# Delay sensitivity from weak to strong inversion

## One-node model

One n-channel transistor discharges one capacitor $C$. At $t=0$ the output voltage $U$ equals the supply $V$, and the gate steps to $V$. Take the drain current to be independent of $U$ for $V/2\le U\le V$:

$$I=I_sL(v)^2,\qquad L(v)=\ln(1+e^v),\qquad v=\frac{V-V_T}{2n\phi_t}.$$

Here $V_T$ is the threshold voltage, $n$ the slope factor, $I_s$ a current scale and $\phi_t=kT/q$. Hold $V$, $T$, $n$, $I_s$ and $C$ fixed as $V_T$ varies.

Charge conservation, $C\,dU/dt=-I$, gives $U=V-It/C$. Define the delay by $U(t_d)=V/2$:

$$t_d=\frac{CV}{2I_sL(v)^2}.$$

## Sensitivity

Define $S=\partial\ln t_d/\partial V_T$, the fractional delay change per volt. With $L'=e^v/(1+e^v)$ and $\partial v/\partial V_T=-1/(2n\phi_t)$,

$$\boxed{S=\frac{g(v)}{n\phi_t},\qquad g(v)=\frac{L'}{L}=\frac{e^v}{(1+e^v)\ln(1+e^v)}.}$$

- **Weak inversion**, $v\to-\infty$: $L$ and $L'$ both behave as $e^v$, so $S\to q/(nkT)$.
- **Strong inversion**, $v\to+\infty$: $L\sim v$ and $L'\to1$, so $S\sim2/(V-V_T)$.
- **Bounds.** Since $\ln(1+x)>x/(1+x)$ for $x>0$, $S<q/(nkT)$. Since $L>v$ and $L'<1$, $S<2/(V-V_T)$ for $V>V_T$.
- **Curvature.** Since $L<e^v$,

$$g'(v)=\frac{e^v\,(L-e^v)}{(1+e^v)^2L^2}<0.$$

Thus $S$ rises with $V_T$: $\ln t_d$ is strictly convex in $V_T$.

## Comparison with the general statement

Allow a capacitance $C(U)$ and a current $I_sL(v)^2h(U)$, with $C$ and $h$ positive, continuous and independent of $V_T$. For the same step input, separation of variables gives

$$t_d=\frac{1}{I_sL(v)^2}\int_{V/2}^{V}\frac{C(U)}{h(U)}\,dU.$$

The integral contains no $V_T$ and drops out of $S$. Every discharge satisfying these premises therefore has the boxed sensitivity; the one-node model is the case of constant $C$ and $h=1$.

## Numbers

Model a 28 nm logic gate at $V=$ 0.5 V and $T=$ 300 K. Assume $V_T=$ 0.45 V, $n=$ 1.4, $I_s=$ 1 µA and $C=$ 1 fF; the results belong to this model. The weak-inversion limit is $q/(nkT)=$ 27.6 V⁻¹.

| $V$ (V) | $v$ | $t_d$ (ns) | $S$ (V⁻¹) | $2/(V-V_T)$ (V⁻¹) |
|---|---|---|---|---|
| 0.2 | −3.45 | 103 | 27.2 | below threshold |
| 0.5 | 0.691 | 0.208 | 16.8 | 40 |
| 0.7 | 3.45 | 0.0288 | 7.69 | 8 |
| 1.0 | 7.60 | 0.00866 | 3.63 | 3.64 |

At 0.5 V the weak-inversion limit overestimates $S$ by a factor 1.65, the strong-inversion form by 2.38. Lowering the supply from 1.0 V to 0.5 V multiplies $S$ by 4.62.

The sensitivity $S$ is plotted against the supply at $V_T=$ 0.45 V, $n=$ 1.4 and $T=$ 300 K, together with the tighter of its two bounds: $q/(nkT)$ up to $V=V_T+2n\phi_t=$ 0.522 V, and $2/(V-V_T)$ beyond. It falls steadily from the weak-inversion plateau of 27.6 V⁻¹ and joins the strong-inversion form at high supply. The gap is widest where the two bounds meet, just above threshold, so there the full $g(v)$ is needed.

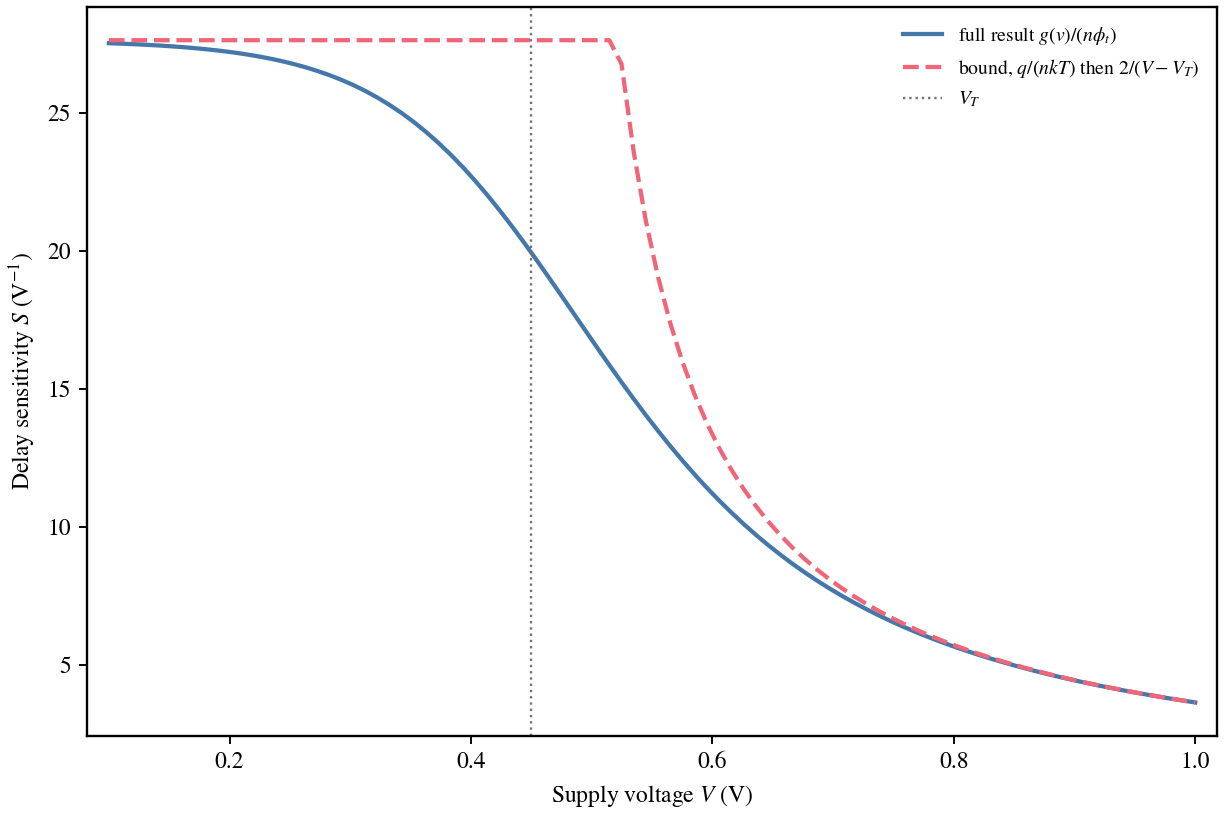

## Delay spread

Let $V_T$ be Gaussian about its nominal value, with an assumed standard deviation $\sigma=$ 20 mV. At 0.5 V, to first order in $\sigma$, the relative delay spread is $S\sigma=$ 33.6 %.

For a finite shift $\delta\ne0$, with $v$ and $S$ at their nominal values, convexity gives

$$\frac{t_d(V_T+\delta)}{t_d(V_T)}=\left[\frac{L(v)}{L\big(v-\delta/(2n\phi_t)\big)}\right]^2>e^{S\delta}.$$

Because $S>0$, threshold quantiles map onto delay quantiles. At $\delta=+3\sigma$ the delay ratio is 3.07, against $e^{S\delta}=$ 2.74; at $\delta=-3\sigma$ it is 0.408, against 0.365. A lognormal delay built from the nominal $S$ underestimates the model's delay at both quantiles.